# Satterthwaite degrees of freedom for total gauge variance

## Problem

Each of $o$ probe cards measures each of $p$ transistor test sites $n$ times, with $o,p,n\ge 2$. Estimate the total gauge variance from the mean squares of this crossed study, and derive the degrees of freedom of the scaled chi-square law that has the same mean and variance as the estimator. Evaluate the result for four cards and twelve sites.

## Premises and conventions

Reading $k$ of site $i$ with card $j$ is

$$Y_{ijk}=\mu+P_i+O_j+(PO)_{ij}+E_{ijk}.$$

The site, card, interaction and repeat effects are mutually independent normal variables with mean zero and variances $\sigma_P^2,\ \sigma_O^2,\ \sigma_{PO}^2,\ \sigma_E^2$, where $\sigma_E^2>0$. Cards are thus treated as random draws from a population of cards.

The total gauge variance is the variance of one reading at a fixed value of $P_i$:

$$\gamma=\sigma_O^2+\sigma_{PO}^2+\sigma_E^2 .$$

A bar with dots denotes an average over the dotted indexes. The mean squares are

$$MS_O=\frac{pn}{o-1}\sum_j(\bar Y_{\cdot j\cdot}-\bar Y_{\cdots})^2,$$

$$MS_{PO}=\frac{n}{(p-1)(o-1)}\sum_{i,j}(\bar Y_{ij\cdot}-\bar Y_{i\cdot\cdot}-\bar Y_{\cdot j\cdot}+\bar Y_{\cdots})^2,$$

$$MS_E=\frac{1}{po(n-1)}\sum_{i,j,k}(Y_{ijk}-\bar Y_{ij\cdot})^2 .$$

Estimated variance components are not truncated at zero.

## Solution

### Step 1. Laws of the mean squares

Let $A_m$ be the $m\times m$ matrix with all entries $1/m$, and let $C_m=I_m-A_m$. Then $A_m^2=A_m$, $C_m^2=C_m$ and $A_mC_m=0$. Also, $C_m$ maps a constant vector to zero.

Stack the readings in a vector $y$, ordered by site, card and repeat. The three sums of squares are $SS_r=y^{T}Q_r\,y$, with

$$Q_O=A_p\otimes C_o\otimes A_n,\qquad Q_{PO}=C_p\otimes C_o\otimes A_n,\qquad Q_E=I_p\otimes I_o\otimes C_n .$$

Each $Q_r$ is a symmetric projection. Each product of two different ones contains a factor $A_mC_m=0$, so they are mutually orthogonal. Their ranks equal their traces. Since $\operatorname{tr}A_m=1$ and $\operatorname{tr}C_m=m-1$,

$$\nu_O=o-1,\qquad \nu_{PO}=(p-1)(o-1),\qquad \nu_E=po(n-1).$$

Two readings share an effect when they share its indexes. The covariance matrix of $y$ is therefore

$$V=on\,\sigma_P^2\,I_p\otimes A_o\otimes A_n+pn\,\sigma_O^2\,A_p\otimes I_o\otimes A_n+n\,\sigma_{PO}^2\,I_p\otimes I_o\otimes A_n+\sigma_E^2\,I .$$

Multiply $V$ by each projection and drop the terms that contain $A_mC_m$:

- In $VQ_O$ the site term vanishes, because $A_oC_o=0$.
- In $VQ_{PO}$ the site term vanishes for the same reason, and the card term vanishes because $A_pC_p=0$.
- In $VQ_E$ the first three terms vanish, because $A_nC_n=0$.

Hence $VQ_r=\lambda_rQ_r$, with

$$\lambda_O=\sigma_E^2+n\sigma_{PO}^2+pn\sigma_O^2,\qquad \lambda_{PO}=\sigma_E^2+n\sigma_{PO}^2,\qquad \lambda_E=\sigma_E^2 .$$

Write $Q_r=U_rU_r^{T}$, where the $\nu_r$ columns of $U_r$ are orthonormal. The normal vector $U_r^{T}y$ has mean zero, because $Q_r$ removes the constant mean vector. Its covariance matrix is $U_r^{T}VU_r=\lambda_rI$. For $r\neq s$ the cross-covariance is $U_r^{T}VU_s=\lambda_sU_r^{T}U_s=0$, and jointly normal vectors with zero cross-covariance are independent. Since $SS_r=|U_r^{T}y|^2$,

$$\frac{\nu_r\,MS_r}{\lambda_r}\sim\chi^2_{\nu_r},\qquad\text{independently for } r=O,PO,E. \tag{1}$$

### Step 2. The estimator of $\gamma$

A chi-square variable with $\nu_r$ degrees of freedom has mean $\nu_r$, so (1) gives $\mathbb E[MS_r]=\lambda_r$. Solving the three expressions for $\lambda_r$ for the variance components gives the unbiased estimators

$$\hat\sigma_O^2=\frac{MS_O-MS_{PO}}{pn},\qquad \hat\sigma_{PO}^2=\frac{MS_{PO}-MS_E}{n},\qquad \hat\sigma_E^2=MS_E .$$

Add them over the common denominator $pn$:

$$G=\frac{MS_O-MS_{PO}+p\,MS_{PO}-p\,MS_E+pn\,MS_E}{pn}.$$

Collecting terms gives

$$\boxed{G=\frac{MS_O+(p-1)MS_{PO}+p(n-1)MS_E}{pn}} \tag{2}$$

Thus $G=\sum_r a_rMS_r$, with

$$a_O=\frac1{pn},\qquad a_{PO}=\frac{p-1}{pn},\qquad a_E=\frac{n-1}{n}.$$

All three coefficients are positive because $p,n\ge2$.

### Step 3. Mean and variance of $G$

By unbiasedness,

$$\mathbb E[G]=\sum_ra_r\lambda_r=\gamma .$$

For a standard normal $Z$, $\mathbb E[Z^2]=1$ and $\mathbb E[Z^4]=3$, so $\operatorname{Var}(Z^2)=3-1=2$. A chi-square variable with $\nu_r$ degrees of freedom is a sum of $\nu_r$ independent such squares, so its variance is $2\nu_r$. From (1),

$$\operatorname{Var}(MS_r)=\frac{\lambda_r^2}{\nu_r^2}\,2\nu_r=\frac{2\lambda_r^2}{\nu_r}.$$

Independence removes the covariances from the variance of the sum:

$$\operatorname{Var}(G)=2\sum_r\frac{(a_r\lambda_r)^2}{\nu_r}. \tag{3}$$

### Step 4. Matching two moments

Approximate the law of $G$ by that of $\gamma X/\nu$, where $X\sim\chi^2_\nu$ and $\nu>0$ need not be an integer. The mean of $\gamma X/\nu$ is $\gamma$, which already agrees with $\mathbb E[G]$. Its variance is

$$\frac{\gamma^2}{\nu^2}\,2\nu=\frac{2\gamma^2}{\nu}.$$

Equating this with (3) and solving for $\nu$ gives

$$\nu=\frac{\left(\sum_ra_r\lambda_r\right)^2}{\sum_r(a_r\lambda_r)^2/\nu_r}. \tag{4}$$

The $\lambda_r$ are unknown. Replacing each by its unbiased estimator $MS_r$ gives the Satterthwaite degrees of freedom:

$$\boxed{\hat\nu=\frac{\left(\sum_ra_rMS_r\right)^2}{\sum_r(a_rMS_r)^2/\nu_r}} \tag{5}$$

Insert the coefficients and ranks, and multiply numerator and denominator by $(pn)^2$. The interaction term of the denominator becomes $(p-1)^2MS_{PO}^2/[(p-1)(o-1)]$, and the repeat term becomes $p^2(n-1)^2MS_E^2/[po(n-1)]$. After cancellation,

$$\hat\nu=\frac{\left[MS_O+(p-1)MS_{PO}+p(n-1)MS_E\right]^2}{\dfrac{MS_O^2+(p-1)MS_{PO}^2}{o-1}+\dfrac{p(n-1)MS_E^2}{o}} . \tag{6}$$

### Step 5. Bounds on the result

Put $g_r=a_rMS_r\ge0$, not all zero. The Cauchy–Schwarz inequality gives

$$\Big(\sum_rg_r\Big)^2=\Big(\sum_r\sqrt{\nu_r}\,\frac{g_r}{\sqrt{\nu_r}}\Big)^2\le\Big(\sum_r\nu_r\Big)\Big(\sum_r\frac{g_r^2}{\nu_r}\Big).$$

Also, because the $g_r$ are nonnegative,

$$\sum_r\frac{g_r^2}{\nu_r}\le\frac{\sum_rg_r^2}{\min_r\nu_r}\le\frac{\left(\sum_rg_r\right)^2}{\min_r\nu_r}.$$

Together these inequalities give

$$\min_r\nu_r\le\hat\nu\le\sum_r\nu_r . \tag{7}$$

## Numerical illustration

Four probe cards measure the threshold voltage at twelve transistor test sites, with 3 readings per card and site. Thus $o=4$, $p=12$ and $n=3$. The exercise supplies these made-up mean squares:

- cards: $MS_O=96\ \mathrm{mV^2}$
- site–card interaction: $MS_{PO}=9\ \mathrm{mV^2}$
- repeats: $MS_E=4\ \mathrm{mV^2}$

**Degrees of freedom of the mean squares.** The ranks in Step 1 give $\nu_O=3$, $\nu_{PO}=33$ and $\nu_E=96$.

**Gauge variance.** The weighted terms are

$$a_OMS_O=2.67\ \mathrm{mV^2},\quad a_{PO}MS_{PO}=2.75\ \mathrm{mV^2},\quad a_EMS_E=2.67\ \mathrm{mV^2}.$$

Their sum is $G=8.08\ \mathrm{mV^2}$, which corresponds to a gauge standard deviation of $\sqrt G=2.84\ \mathrm{mV}$.

**Satterthwaite degrees of freedom.** The denominator of (5) is $2.67\ \mathrm{mV^4}$, so

$$\hat\nu=\frac{G^2}{\sum_r(a_rMS_r)^2/\nu_r}=24.4.$$

This value satisfies (7). The card term supplies a fraction 0.330 of $G$ but a larger fraction, 0.887, of the denominator, because its square is divided by the smallest of the three degrees of freedom.

At large $MS_O$ every curve falls toward its own lower bound $\nu_O=o-1$, so repeats and sites cannot make up for a small number of cards when the card term dominates. The curves show $\hat\nu$ against $MS_O$ for two, four and eight cards, with $p=12$, $n=3$, $MS_{PO}=9\ \mathrm{mV^2}$ and $MS_E=4\ \mathrm{mV^2}$ held fixed.

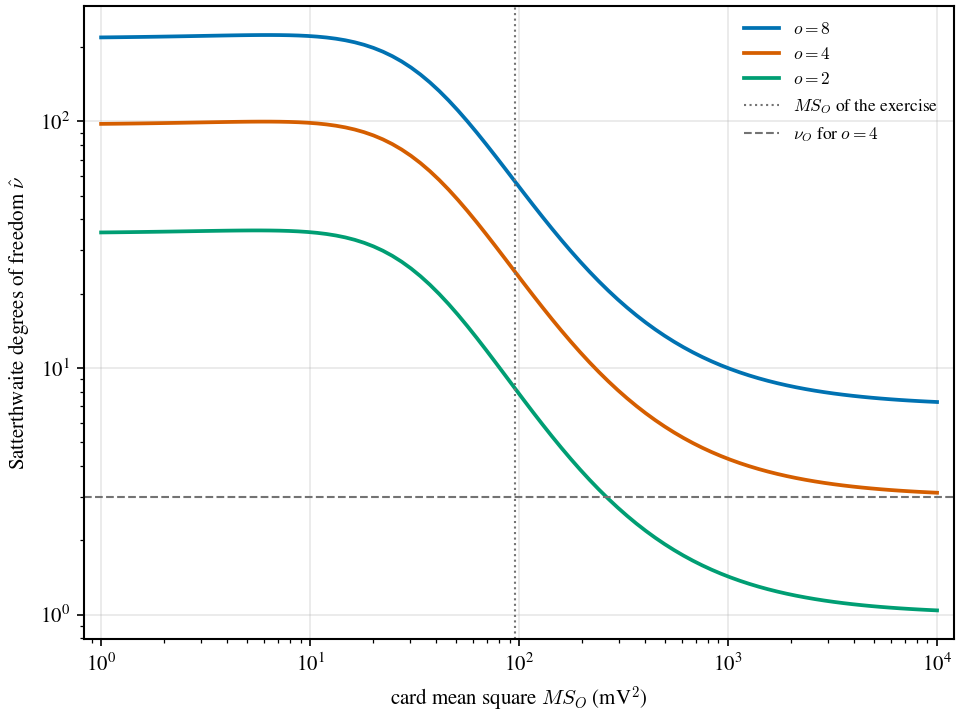

**Approximate interval.** Take a total tail probability $\alpha=0.05$, split equally between the two tails. Let $w_1$ and $w_2$ be the lower and upper $\alpha/2$ points of $X/\hat\nu$, with $X\sim\chi^2_{\hat\nu}$. They are $w_1=0.520$ and $w_2=1.63$. Under the matched law, with $\hat\nu$ in place of $\nu$, the ratio $G/\gamma$ lies between $w_1$ and $w_2$ with nominal probability $1-\alpha$. Solving these inequalities for $\gamma$ gives

$$\frac{G}{w_2}\le\gamma\le\frac{G}{w_1}.$$

The interval for the gauge standard deviation $\sqrt\gamma$ therefore runs from 2.22 mV to 3.94 mV.